# Hole energy contours

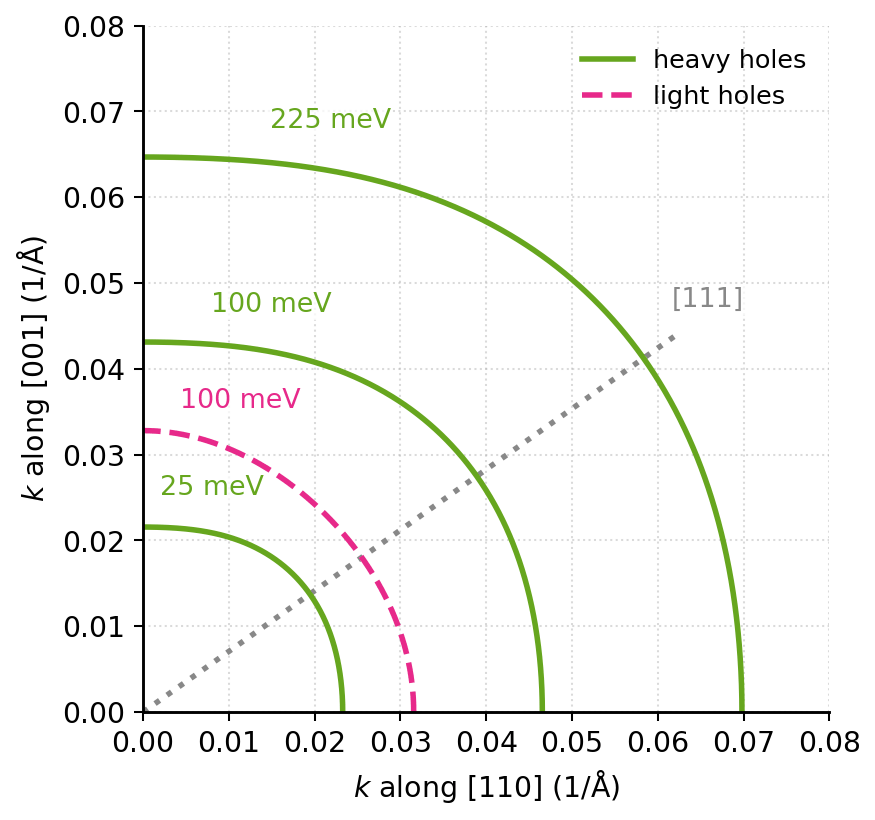

The curves join wavevectors $k$ of equal hole energy $E$, measured from the valence-band edge, in a four-band Luttinger model of a cubic semiconductor.

**Exercise**

1. Use the green curves to find how $E$ depends on $k$ along a fixed direction.
2. You want to draw a new heavy-hole contour on top of the dashed curve. What energy must it have to meet that curve on the vertical axis? And on the horizontal axis? Can one contour do the whole job?

**Solution**

1. On either axis, the green intercepts are in the ratio 1 : 2 : 3, while the energies are in the ratio 1 : 4 : 9. Hence $E \propto k^2$, with a prefactor that may depend on direction.

2. Scale from the green 100 meV curve.

Vertical axis:
$$E \approx 100\left(\frac{0.033}{0.043}\right)^2 \approx 59\ \text{meV}$$

Horizontal axis:
$$E \approx 100\left(\frac{0.0315}{0.0465}\right)^2 \approx 46\ \text{meV}$$

The energies differ, so no single contour fits. Scaling changes a contour's size but keeps its shape, and the two shapes differ: green reaches further along [110], dashed slightly further along [001]. In this model the average of the two hole energies at given $k$ is the same in every direction, so where one band's energy is lower, the other's is higher.